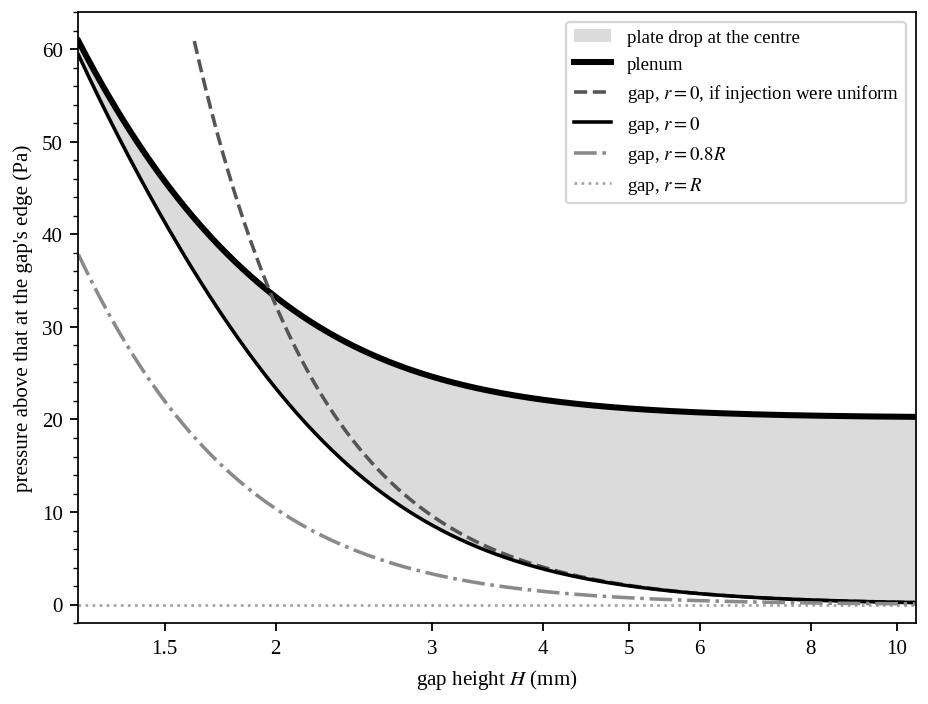

**Right end, thick curve.** Hydrogen passes from a plenum through a perforated plate, then flows outward through a gap of height $H$ above a stationary wafer of radius $R=150$ mm. The curves come from a model of slow viscous flow with uniform gas properties, for illustrative settings and a fixed total flow. In a wide gap the gas escapes almost freely, so nearly all the pressure is spent in the plate. The level where the thick curve flattens is therefore the plate drop for even injection. Local injection is proportional to the local plate drop, so fixing the total flow fixes the area average of that drop: it keeps this value at every $H$.

**Grey band at 2 mm.** The band's thickness drives injection at the centre; the full height from the dotted line to the thick curve drives it at the rim. Here they are about 10 and 33 Pa, so the centre receives roughly 0.3 of the rim's injection per unit area. Repeat the reading at the left end of the axis to see how nearly the centre has been shut off.

**Where the dashed curve meets the thick one.** Even injection would make the central gap pressure grow as $1/H^3$, and to the left of this crossing it would exceed the plenum pressure. The thin solid curve stays below the thick one instead. Gas leaves the centre in all directions, so the pressure peak there must be fed, and the only supply is the plate above it. That supply runs only while the plenum pressure is higher. As the gap narrows and the two pressures draw together, the feed weakens, so the central pressure climbs less steeply than the dashed curve. This is why the band can become very thin without closing or reversing.

**Between the dash-dotted and thick curves.** Measure this vertical distance at 1.5, 3 and 10 mm. It is the plate drop at $r=0.8R$, and it changes by less than a fifth while the centre is starved and the rim flooded. The fixed average explains why. If the centre falls below it and the rim rises above it, some ring in between must receive exactly the average.

For a wide gap, the extra injection relative to the centre grows as $r^2$. Over a disc, $r^2$ averages $R^2/2$, which puts the ring at $R/\sqrt2\approx0.71R$. Narrowing the gap crowds the injection towards the rim and moves the ring outward, closer to $0.8R$. Two effects therefore compete at $0.8R$: the contrast between centre and rim grows, but the place of average injection draws nearer. Down to about 1.5 mm the contrast wins, and injection here rises by some 18%; beyond that the approaching ring wins, and it slips back slightly. A flow sensor at this radius would thus report a modest rise, while across the same axis the centre loses more than nine tenths of its injection.